Appendix. Response of emitter crowding in a diamond pnp switch with a hopping base

1. Question and premises

A diamond pnp transistor is held on by a steady base current that flows sideways under the emitter, through a thin, heavily phosphorus-doped base. The ohmic drop along this path makes the forward bias largest at the edge next to the base contact. The question is how the peak current density and the working width of the emitter respond, in sign and size, to a change of the base current, the emitter width, the number of feed edges, the base thickness, the donor density, the donor depth or the temperature.

The emitter is a stripe of length L_E covering 0 ≤ y ≤ h. The base is fed at y = h, and no lateral current crosses y = 0. This describes a stripe of width h fed from one side, and equally one half of a stripe of width 2h fed symmetrically from both. I_B is the current through one feed edge, counted positive when it leaves the base. The elementary charge is q, and V_T = kT/q. The results hold under three premises.

(a) The transistor is in a steady forward-active state at a uniform temperature T, and the emitter is an equipotential.

(b) The neutral base has thickness W and conductivity σ. Injection is low, so the sheet resistance R_s = 1/(σW) is independent of current and position. Lateral variations are slow on the scale of W, so each narrow strip acts as a one-dimensional transistor.

(c) Every current component crossing the emitter junction is proportional to exp(V/V_T), where V(y) is the emitter potential minus the local base potential.

By (c), the ratio β of collector to base current is the same in every strip. If j(y) is the base current per unit emitter area, the collector current density is βj and the emitter current density is J = (β + 1)j. All three have the same profile, that of

j(y) = j_s exp[V(y)/V_T],   (1)

with j_s independent of y.

2. The current profile

Let I(y) be the lateral base current, positive toward the feed. It gathers the contributions of the strips it passes. The base potential falls in the direction of flow, so V rises:

dI/dy = L_E j,   dV/dy = R_s I/L_E,   (2)

with I(0) = 0 and I(h) = I_B. Put u = [V(y) − V(0)]/V_T and define a positive number z by

z² = R_s h² j(0)/(2V_T).   (3)

Equations (1) and (2) give u″ = 2(z/h)² exp(u), with u(0) = u′(0) = 0. Multiplying by u′ and integrating once,

u′² = 4(z/h)² [exp(u) − 1].   (4)

The substitution exp(u) = sec²θ turns this into θ′ = z/h with θ(0) = 0. Hence

J(y)/J(0) = j(y)/j(0) = sec²(zy/h).   (5)

Integrating (5) gives I(y) = L_E j(0)(h/z) tan(zy/h). Setting y = h and eliminating j(0) with (3),

z tan z = X,   X = q R_s h I_B/(2kT L_E).   (6)

A finite profile requires z < π/2. On this interval z tan z rises monotonically from zero to infinity, so each X has one root. Every change considered below acts on the shape of the profile through the single number X.

3. The law of response

Let j_m = I_B/(hL_E) be the mean density. The densities at the feed edge and at y = 0, relative to the mean, are

C = j(h)/j_m = z/(sin z cos z),   D = j(0)/j_m = z/tan z = z²/X.   (7)

Since sin 2z < 2z and tan z > z, we have C > 1 and 0 < D < 1. The identity sec²z = 1 + tan²z gives

C = X + D,   (8)

so the crowding factor C lies between X and X + 1. The working width h_eff = h/C is the width that would carry the whole current at the peak density.

For small X, expansion of (6) and (7) gives C = 1 + 2X/3 to first order. For any X, equation (8) gives

h_eff = ℓ/(1 + z²/X²),   ℓ = h/X = 2V_T L_E/(R_s I_B).   (9)

Because z²/X² < π²/(4X²), the working width tends to ℓ at large X. This length does not contain h and is inversely proportional to R_s: a large sheet resistance confines injection to the edge.

Logarithmic differentiation of (6) and (7) gives

d ln X/d ln z = 1 + C,   d ln C/d ln z = 1 + X − D,   d ln D/d ln z = 1 − C.

The sensitivity of the crowding factor to X is therefore

s = d ln C/d ln X = (1 + X − D)/(1 + X + D) = 1 − 2D/(1 + C).   (10)

As D lies between 0 and 1, so does s. As X grows, C rises and D falls, so s rises, from 0 at small X toward 1 at large X.

Two rules of prediction follow, with the subscript 0 marking a reference state. First, C moves in the same direction as X, but by a smaller factor. Second, ln C is a convex function of ln X and lies above its tangent:

C/C₀ ≥ (X/X₀)^s₀.   (11)

The right side is the first-order estimate of the response and also a lower bound for a change of any size.

4. Model of the base

The donors stand for phosphorus, but their parameters are assumed, and the numerical results are those of the model. The donors have density N_D and a level at depth E_D below the conduction band. Acceptors compensate a fraction K of them, which leaves empty donor sites. Electrons conduct by hopping between donors and by motion in the band, in parallel: σ = σ_h + σ_b.

The conductance of a hop of length r is taken proportional to exp(−2r/a − ε_h/kT). The localisation length is a = ħ/√(2mE_D), with m a tunnelling mass. The activation energy is a fraction γ of the Coulomb energy at the donor spacing,

ε_h = γ q² N_D^(1/3)/(4π ε_r ε₀),

where ε_r is the static dielectric constant and ε₀ the vacuum permittivity. The length that controls conduction is taken to be the percolation radius r_c at which the donors first form a connected network, (4π/3)N_D r_c³ = B, with B a constant. Thus

σ_h = σ_* exp(−ξ − η),   ξ = 2r_c/a,   η = ε_h/kT.   (12)

The model takes the donor states to be localised, ξ to exceed η, and the prefactor σ_* to be constant. It follows that ξ ∝ E_D^(1/2) N_D^(−1/3) and η ∝ N_D^(1/3)/T.

For a donor degeneracy of 2 and nondegenerate statistics, neutrality fixes the band electron density n through

n(n + KN_D)/[(1 − K)N_D − n] = (N_c/2) exp(−δ),   δ = E_D/kT,

where N_c ∝ T^(3/2) is the effective density of states. For n small compared with both KN_D and (1 − K)N_D,

σ_b = qμn,   n = [(1 − K)/K](N_c/2) exp(−δ).   (13)

The mobility μ and the quantities K, m, γ, B and ε_r are held constant in all changes. With f = σ_b/σ the share of the band, equations (6), (12) and (13) give the exponents of X at fixed base current and geometry:

e_N = ∂ ln X/∂ ln N_D = −(1 − f)(ξ − η)/3,
e_E = ∂ ln X/∂ ln E_D = (1 − f)ξ/2 + fδ,
e_T = ∂ ln X/∂ ln T = −1 − (1 − f)η − f(3/2 + δ).   (14)

The gain is needed when the collector current is prescribed. Holes cross the base by diffusion, with coefficient D_p and diffusion length L_p; put w = W/L_p. Their excess density is p₀ at the emitter side, x = 0, and zero at the collector side, x = W, so that p(x) = p₀ sinh[(W − x)/L_p]/sinh w. With J_p = qD_p p₀/L_p, the hole current entering the base is J_p coth w and the collected current is J_p/sinh w. The electron current injected into the emitter is written κJ_p, with κ independent of W. The base current is this electron current plus the holes lost on the way, and therefore

1/β = cosh w − 1 + κ sinh w.   (15)

5. Reference state

The device has h = 10 µm, L_E = 1 mm, W = 100 nm and N_D = 1.0 × 10²⁰ cm⁻³. It is fed from one side with I_B = 2 µA at T = 300 K. The static dielectric constant of diamond is ε_r = 5.7 (compiled value, Ioffe Institute).

For hopping we assume E_D = 0.6 eV, m = 0.4 electron masses, B = 2.7, γ = 0.5 and a resistivity 1/σ_h = 100 Ω cm in the reference state, which fixes σ_*. For the band we assume K = 0.1, μ = 10 cm²/(V s) and N_c = 5.0 × 10¹⁹ cm⁻³ at the reference temperature. For the gain we assume L_p = 250 nm and κ = 0.05.

These inputs give a = 0.398 nm, r_c = 1.86 nm and ε_h = 58.6 meV, so that ξ = 9.34, η = 2.27 and δ = 23.2. The band share is f = 3.0 × 10⁻⁶: the base conducts by hopping. Its sheet resistance is R_s = 1.00 × 10⁷ Ω per square, and the gain is β = 9.84.

Equation (6) gives X₀ = 3.87 and z₀ = 1.26, from which C₀ = 4.28, D₀ = 0.408 and s₀ = 0.845. The lateral voltage drop, V_T ln sec²z₀, is 60.7 mV, and the edge injects 10.5 times as densely as the line y = 0. The working width is 2.34 µm. Each change below starts from this state.

6. The base current is doubled

Prediction. X doubles, and so does the mean density. The peak j(h) = Cj_m varies locally as I_B^(1+s), so it must rise by a factor between 2 and 4; the estimate (11) gives 3.59. The far side gains less than in proportion, because by (3) j(0) varies as z², with the local exponent 2/(1 + C) < 1. It cannot exceed π²V_T/(2R_s h²) at any drive. By (1), the junction voltage at the feed obeys dV(h)/d ln I_B = (1 + s)V_T, so crowding makes an ideal junction show an ideality factor 1 + s, between 1 and 2.

Calculation. The root is z = 1.39, with C = 7.99. The peak rises by a factor 3.74 and the density at y = 0 by a factor 1.23. The working width shrinks to 1.25 µm. The voltage V(h) rises by 34.1 mV, against V_T ln 2 = 17.9 mV for uniform injection.

7. The emitter is made twice as wide

Prediction. At fixed I_B the mean density halves while X doubles. The peak varies locally as h^(s−1), so it falls, but by less than a factor 2; the estimate is a ratio of 0.898. Multiplying (8) by j_m gives

j(h) = j(0) + R_s I_B²/(2V_T L_E²).   (16)

The last term does not depend on h. No widening can therefore bring the peak below the fraction X₀/C₀ = 0.905 of its reference value.

Calculation. X, z and C are those of Section 6. The peak falls to 0.934 of its reference value, and the working width grows from 2.34 to 2.50 µm. Doubling the area lowers the peak by less than a tenth.

8. The same emitter is fed from both edges

Prediction. With the total base current unchanged, the line of zero lateral current moves to the middle of the stripe. Each half has half the width and half the current, so X falls by a factor 4 while the mean density stays the same. The peak ratio equals C/C₀ and must lie between 1/4 and 1. The bound (11) raises the lower limit to 0.310.

Calculation. Now X = 0.967, z = 0.850 and C = 1.71, so the peak falls to 0.401 of its reference value. The second feed, with no added emitter area, lowers the peak more than any widening can.

9. The base is made twice as thick

Prediction. The sign depends on which current is held. At fixed I_B, R_s halves, X halves and the profile flattens. At fixed collector current I_C, the base current must follow I_B = I_C/β, and (15) gives

X ∝ R_s/β ∝ (cosh w − 1 + κ sinh w)/w = κ + w/2 + κw²/6 + w³/24 + …   (17)

All coefficients of this series are positive, so a thicker base then increases the crowding: the loss of gain outweighs the gain in sheet conductance. For a thin base, w ≪ 1, the first two terms show that doubling W leaves X nearly unchanged if injection into the emitter dominates the base current (κ ≫ w), and nearly doubles it if recombination in the base dominates (κ ≪ w). The local exponent is

∂ ln X/∂ ln W = βw(sinh w + κ cosh w) − 1,

which is 0.830 in the reference state and predicts a factor 1.78 in X.

Calculation. At fixed I_B, C falls to 2.52, but the gain drops from 9.84 to 2.62 and the collector current drops in the same ratio. Restoring the collector current takes I_B = 7.52 µA. Then X is 1.88 times its reference value and C = 7.53. The peak collector current density has risen by the factor C/C₀ = 1.76, although the sheet resistance has been halved.

10. The donor density is doubled

In this section and the next two, I_B and the geometry are fixed. Equations (5) to (7) then determine j(y) whatever happens to β and j_s.

Prediction. Closer donors shorten the hops and lower ξ, but raise the Coulomb energy and with it η. Since ξ > η, the first effect wins, R_s falls and the profile flattens. At fixed K the band conductivity (13) does not change. The exponent is e_N = −2.36, which predicts X/X₀ = 0.195. The difference ξ − η shrinks as donors are added, so the true fall should be smaller than this.

Calculation. The new values are ξ = 7.41 and η = 2.86. They give X/X₀ = 0.262 and C = 1.75. The peak falls to 0.410 of its reference value, and the working width grows to 5.71 µm.

11. The donor level is made deeper

Prediction. Let the assumed depth go from 0.6 to 0.7 eV. A deeper level shortens the localisation length and empties the band. Both conductivities fall, so R_s rises and injection retreats toward the edge. The size depends on the conduction path. For a base conducting through the band alone the exponent would be δ = 23.2. With hopping it is the smaller value e_E = 4.67, which predicts that X grows by a factor 2.05.

Calculation. The localisation length becomes 0.369 nm and ξ = 10.1. X grows by a factor 2.11, C becomes 8.42, and the working width shrinks to 1.19 µm. The same change divides the band conductivity by 47.9.

The part played by hopping can also be expressed through the base current at which X = 1, namely 2V_T L_E/(R_s h). In the reference state this current is 0.517 µA. With the hopping path removed it would be smaller by the factor f, that is, 1.6 × 10⁻¹² A.

12. The temperature is raised

Prediction. Every term of e_T in (14) is negative. Heating raises V_T, so that a given lateral drop distorts the profile less, and it raises both conductivities. Crowding therefore weakens. In the reference state e_T = −3.27, which predicts X/X₀ = 0.188 at 500 K. While hopping dominates, the true fall should be smaller, because η decreases on heating. Since E_D > ε_h, the ratio σ_b/σ_h rises monotonically with T, and the response should steepen again when the band takes over.

Calculation. At 500 K the band share is f = 0.0273, X/X₀ = 0.236 and C = 1.67. Equations (12) and (13) give equal conductivities at 667 K. At 700 K the band share is 0.627 and the exponent has steepened to e_T = −8.54. There n/(KN_D) = 0.0038, which meets the premise of (13). X has fallen to 0.169, where the bound (11) says less than C > 1 and the small-X form serves as the estimate. It gives 1 + 2X/3 = 1.113, against C = 1.115 from the root of (6).

13. Comparison of the responses

In the table, the bound is the right side of (11) evaluated with the calculated X. The working width is that at one feed edge, and the peak ratio is j(h) divided by its reference value.

Change | X/X₀ | Bound on C/C₀ | C/C₀ | h_eff (µm) | Peak ratio
None | 1 | 1 | 1 | 2.34 | 1
I_B doubled | 2 | 1.80 | 1.87 | 1.25 | 3.74
h doubled | 2 | 1.80 | 1.87 | 2.50 | 0.934
Feed from both edges | 0.250 | 0.310 | 0.401 | 2.92 | 0.401
W doubled, I_B fixed | 0.500 | 0.557 | 0.590 | 3.96 | 0.590
W doubled, I_C fixed | 1.88 | 1.70 | 1.76 | 1.33 | 6.62
N_D doubled | 0.262 | 0.323 | 0.410 | 5.71 | 0.410
E_D = 0.7 eV | 2.11 | 1.88 | 1.97 | 1.19 | 1.97
T = 500 K | 0.236 | 0.295 | 0.390 | 5.99 | 0.390
T = 700 K | 0.0437 | 0.0709 | 0.261 | 8.97 | 0.261

In every row the working width exceeds five base thicknesses, in keeping with premise (b).

The law of response, (6) and (7), makes each change in the table a move along the single curve C(X), plotted here on logarithmic axes together with its tangent (11) at the reference state, X₀ = 3.87, where the slope is s₀ = 0.845. The tangent stays close below the curve for the changes that roughly double X, but falls far below it when X is strongly reduced and C levels off toward 1. There the small-X form 1 + 2X/3 is the better estimate.

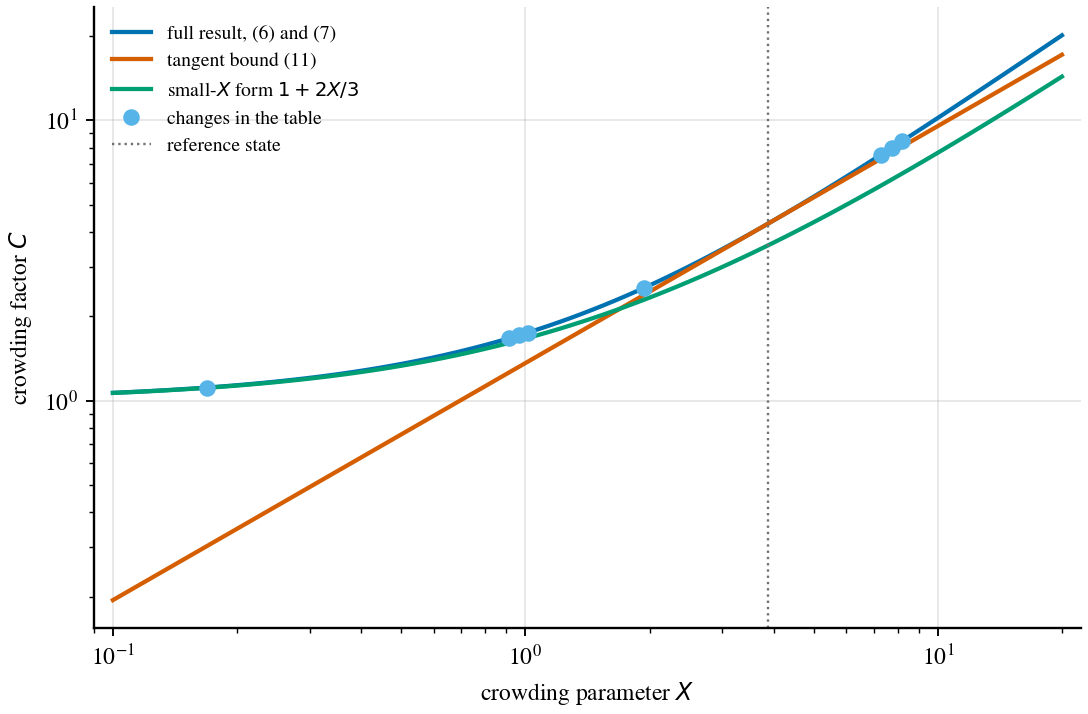

The responses can be judged against a common requirement, that the peak density be at most twice the mean. By (7), C = 2 means z = sin 2z, whose positive root is z = 0.948; the corresponding X is X_* = 1.32. Since X = R_s h² j_m/(2V_T), the requirement limits the mean collector current density to

βj_m ≤ 2X_* β σ W V_T/h².   (18)

For the reference base and width the limit is 0.0671 A/cm², whereas the reference state carries 0.197 A/cm². Of the changes in the table, the second feed, the doubled donor density and the two raised temperatures bring X below X_*. With the base, the temperature and the mean current density left as they are, the requirement is met when no point of the emitter lies farther than h√(X_*/X₀) = 5.84 µm from a feed edge.